# Guyer–Krumhansl equation and phonon Poiseuille flow

## 1. General statement

Premises: a rigid isotropic solid with heat capacity $C_v$ per volume, heat flux $\mathbf q$ and temperature $T=T_0+\theta$, where $|\theta|\ll T_0$. Repeated Cartesian indices are summed. The energy density $\varepsilon$ obeys $\partial_t\varepsilon=C_v\partial_tT=-\nabla\cdot\mathbf q$.

Let the entropy density depend on $\mathbf q$, and add to the entropy flux a nonlocal term bilinear in $\mathbf q$ and its gradient:

$$s=s_{\rm eq}(\varepsilon)-\frac{\tau_R\,q^2}{2\kappa T_0^2},\qquad J_i=\frac{q_i}{T}+\frac{l^2}{\kappa T_0^2}\left(q_j\partial_iq_j+b\,q_i\partial_jq_j\right).$$

Here $ds_{\rm eq}/d\varepsilon=1/T$, the constants $\kappa,\tau_R,l$ are positive, and $b\ge0$. To second order in the deviations from equilibrium, the entropy production $\sigma=\partial_ts+\nabla\cdot\mathbf J$ is given by

$$\kappa T_0^2\,\sigma=\mathbf q\cdot\mathbf X+l^2\left[(\partial_iq_j)(\partial_iq_j)+b\,(\nabla\cdot\mathbf q)^2\right],$$

$$\mathbf X=-\kappa\nabla T-\tau_R\partial_t\mathbf q+l^2\left(\nabla^2\mathbf q+b\,\nabla\nabla\cdot\mathbf q\right).$$

The linear law $\mathbf X=\mathbf q$ makes $\sigma$ a sum of squares and reads

$$\tau_R\partial_t\mathbf q+\mathbf q=-\kappa\nabla T+l^2\left(\nabla^2\mathbf q+b\,\nabla\nabla\cdot\mathbf q\right).\tag{1}$$

With $b=2$ this is the Guyer–Krumhansl equation. The entropy argument admits any $l$ and any $b\ge0$.

**Film.** Take $|z|\le d/2$, a steady state with $\theta=Gx$, and $\mathbf q=q(z)\,\hat{\mathbf x}$. Then $\nabla\cdot\mathbf q=0$, so $b$ drops out:

$$q-l^2q''=-\kappa G.\tag{2}$$

Put $\xi=d/2l$. With no slip, $q(\pm d/2)=0$, the solution is $q=-\kappa G\,[1-\cosh(z/l)/\cosh\xi]$. Define $\kappa_{\rm eff}=-\bar q/G$, with $\bar q$ the average over the thickness:

$$\kappa_{\rm eff}=\kappa\left[1-\frac{2l}{d}\tanh\frac{d}{2l}\right].\tag{3}$$

For $\xi\ll1$ the profile becomes the Poiseuille parabola:

$$q=-\frac{\kappa G}{2l^2}\left(\frac{d^2}{4}-z^2\right),\qquad\kappa_{\rm eff}=\frac{\kappa d^2}{12\,l^2}.\tag{4}$$

## 2. Twelve phonon streams

Let all heat be carried by phonons of one speed $c$, moving along the twelve vertex directions of an icosahedron:

$$\mathbf n=\pm\hat{\mathbf z},\qquad\mathbf n=\pm\frac{1}{\sqrt5}\left(2\cos\frac{2\pi k}{5},\ 2\sin\frac{2\pi k}{5},\ 1\right),\quad k=0,\dots,4.$$

These are two poles and two rings of five. Write $\langle\cdot\rangle$ for the equal-weight average over them. Odd moments vanish, and the second and fourth equal those of the sphere:

$$\langle n_in_j\rangle=\frac{\delta_{ij}}3,\qquad\langle n_in_jn_kn_m\rangle=\frac{\delta_{ij}\delta_{km}+\delta_{ik}\delta_{jm}+\delta_{im}\delta_{jk}}{15}.\tag{5}$$

No smaller set of opposite pairs satisfies (5). Quadratic forms in $\mathbf n$ span six dimensions, so on five or fewer pairs some nonzero form vanishes. Its square then averages to zero, whereas (5) assigns it the positive average over the sphere.

Let $e_{\mathbf n}/12$ be the excess energy density in stream $\mathbf n$, so that $C_v\theta=\langle e\rangle$ and $\mathbf q=c\langle\mathbf n\,e\rangle$. Resistive collisions conserve energy and relax $\mathbf q$ in a constant time $\tau_R$. Normal collisions, with constant time $\tau_N$, conserve both energy and the crystal momentum density $\mathbf q/c^2$. The model is

$$\partial_te+c\,\mathbf n\cdot\nabla e=-\frac{e-C_v\theta}{\tau_R}-\frac{e-C_v\theta-3\,\mathbf n\cdot\mathbf q/c}{\tau_N}.\tag{6}$$

Its average is the energy balance. With $1/\tau=1/\tau_N+1/\tau_R$ and the traceless tensor $\Pi_{ij}=c^2\langle(n_in_j-\delta_{ij}/3)\,e\rangle$, the next two moments are

$$\partial_tq_i+\frac{C_vc^2}{3}\partial_iT+\partial_j\Pi_{ij}=-\frac{q_i}{\tau_R},$$

$$\partial_t\Pi_{ij}+c^3\partial_k\langle(n_in_j-\delta_{ij}/3)\,n_k\,e\rangle=-\frac{\Pi_{ij}}{\tau}.$$

To leading order in $\tau\partial_t$ and $c\tau\nabla$, drop $\partial_t\Pi_{ij}$ and insert $e=C_v\theta+3\,\mathbf n\cdot\mathbf q/c$ in the last average. By (5),

$$\Pi_{ij}=-\frac{c^2\tau}{5}\left(\partial_iq_j+\partial_jq_i-\frac23\,\delta_{ij}\nabla\cdot\mathbf q\right).$$

The flux equation now takes the form (1), with

$$\kappa=\frac13C_vc^2\tau_R,\qquad l^2=\frac15c^2\tau\tau_R,\qquad b=\frac13.\tag{7}$$

For $\tau_N\ll\tau_R$ this gives $l^2=c^2\tau_N\tau_R/5$. The fourth moment alone would give $b=2$; subtracting the trace adds $-5/3$. Both values of $b$ lead to the same film equation (2).

## 3. The film in closed form

In the film geometry, (6) can be solved without a gradient expansion. Every ring stream crosses the film at the same speed $w=c/\sqrt5$, and the poles have $n_x=0$. Set

$$e_{\mathbf n}=C_vGx+\frac{3n_x}{c}\,q_\pm(z),$$

where $\pm$ is the sign of $n_z$. Each ring contributes $1/6$ to $\langle n_x^2\rangle$, so $q=(q_++q_-)/2$. The poles satisfy (6) identically, and the ten ring equations reduce to two:

$$\pm w\,q_\pm'=-\frac{\kappa G+q_\pm}{\tau_R}-\frac{q_\pm-q}{\tau_N}.$$

With $p=(q_+-q_-)/2$, their sum and difference give

$$w\,p'=-\frac{\kappa G+q}{\tau_R},\qquad w\,q'=-\frac{p}{\tau}.$$

Eliminating $p$ yields (2) with $l^2=w^2\tau\tau_R$, in agreement with (7), for any $d$, $\tau_N$ and $\tau_R$.

**Walls.** Let each wall be diffuse: it returns the incident energy flux with the same $e$ in every outgoing stream. Since $n_x$ sums to zero over a ring, that value is $C_vGx$. Hence $q_+(-d/2)=q_-(d/2)=0$, or

$$q=\mp\,w\tau\,q'\quad\text{at }z=\pm d/2.$$

The slip length is $w\tau=\eta l$, where $\eta=\sqrt{\tau/\tau_R}$. The solution is

$$q_\pm=-\kappa G\left[1-\frac{\cosh(z/l)\mp\eta\sinh(z/l)}{\cosh\xi+\eta\sinh\xi}\right],$$

and averaging $q$ over the thickness gives

$$\kappa_{\rm eff}=\kappa\left[1-\frac{\tanh\xi}{\xi\,(1+\eta\tanh\xi)}\right].\tag{8}$$

## 4. Comparison with the general statement

The model result (8) exceeds the no-slip result (3) by

$$\Delta\kappa=\kappa\,\frac{\eta\tanh^2\xi}{\xi\,(1+\eta\tanh\xi)}>0.$$

At fixed $\xi$, $\Delta\kappa/\kappa$ vanishes as $\tau_N/\tau_R\to0$. In this limit the condition $q=0$ follows from diffuse walls.

For small $\xi$ and $\eta$, up to terms of fourth order in them,

$$\frac{\kappa_{\rm eff}}{\kappa}=\frac{\xi^2}{3}+\eta\xi=\frac{d^2}{12\,l^2}\left(1+\frac{6w\tau}{d}\right).$$

The Poiseuille law (4) therefore holds in the window

$$6w\tau\ll d\ll2l,$$

which requires $\tau_N\ll\tau_R$. Inside it, (4) and (7) give

$$\kappa_{\rm eff}=\frac{5\,C_vd^2}{36\,\tau_N}.$$

The resistive time has cancelled, and more frequent normal collisions raise the conductivity.

## 5. Numbers for a bismuth-like plate

The compiled values used for bismuth are:

- Hexagonal lattice constants $a_h$ = 4.533 Å and $c_h$ = 11.796 Å (low temperature; Cucka–Barrett, listed by Arnaud 2016).
- $C_{12}$ = 24.5 GPa (4.2 K; Arnaud 2016).
- $C_{11}$ = 63.5 GPa, $C_{33}$ = 38.1 GPa, $C_{13}$ = 24.5 GPa and $C_{44}$ = 11.3 GPa (301 K; *Elastic Constants of Bismuth*, J. Appl. Phys.).

The model uses these unchanged at $T_0$ = 2 K. Six atoms of mass 208.98 amu in the hexagonal A7 cell, of volume $\sqrt3\,a_h^2c_h/2$, give the density $\rho$ = 9920 kg/m³. Define an isotropic solid by the Voigt averages

$$K=\frac{2C_{11}+2C_{12}+C_{33}+4C_{13}}{9},\qquad\mu=\frac{7C_{11}-5C_{12}+2C_{33}-4C_{13}+12C_{44}}{30}.$$

Its sound speeds are $v_L=\sqrt{(K+4\mu/3)/\rho}$ = 2330 m/s and $v_T=\sqrt{\mu/\rho}$ = 1210 m/s. Take the Debye mean speed and the low-temperature Debye heat capacity:

$$\frac{3}{c^3}=\frac1{v_L^3}+\frac2{v_T^3},\qquad C_v=\frac{2\pi^2}{5}k_B\left(\frac{k_BT_0}{\hbar c}\right)^3.$$

This gives $c$ = 1350 m/s and $C_v$ = 394 J/(m³ K).

Assume $\tau_N$ = 20 ns and $\tau_R$ = 0.1 ms; the results below are the model's. Then $\kappa$ = 2.41 × 10⁴ W/(m K), $l$ = 0.857 mm and $\eta$ = 0.0141. The window is bounded by $6w\tau$ = 0.0727 mm and $2l$ = 1.71 mm.

The table lists $\kappa_{\rm eff}$ in W/(m K).

| $d$ (mm) | $\xi$ | Twelve streams (8) | No slip (3) | Parabola (4) |
|---|---|---|---|---|
| 0.1 | 0.0584 | 47.1 | 27.3 | 27.3 |
| 0.5 | 0.292 | 755 | 661 | 684 |
| 1 | 0.584 | 2570 | 2410 | 2730 |
| 5 | 2.92 | 1.60 × 10⁴ | 1.59 × 10⁴ | 6.84 × 10⁴ |

Slip raises $\kappa_{\rm eff}$ above (3) by 73 % in the thinnest plate and by 6.6 % at $d$ = 1 mm. The two middle plates lie between the bounds of the window, and there (4) differs from (8) by 9.4 % and 6.5 %, respectively. The thickest plate has $d>2l$: the parabola exceeds the bulk value $\kappa$, while (3) and (8) stay below it and agree to within 1 %.

The effective conductivity $\kappa_{\rm eff}$ from (8), (3) and (4) is plotted against the thickness $d$ on logarithmic axes, at $T_0$ = 2 K with the assumed $\tau_N$ = 20 ns and $\tau_R$ = 0.1 ms. The twelve-stream result runs close to the $d^2$ law (4) only between $6w\tau$ = 0.0727 mm and $2l$ = 1.71 mm. Below this window slip dominates and (8) tends to a law linear in $d$; above it (3) and (8) bend over together toward the bulk value $\kappa$.

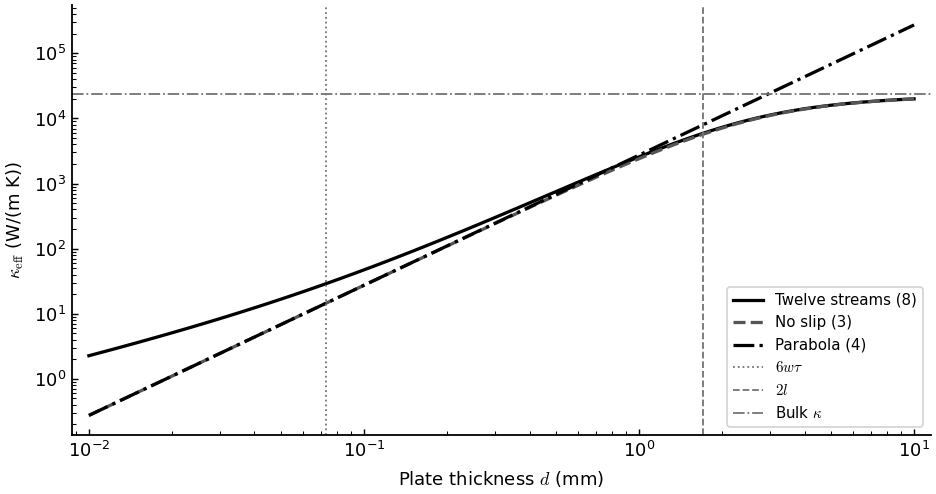

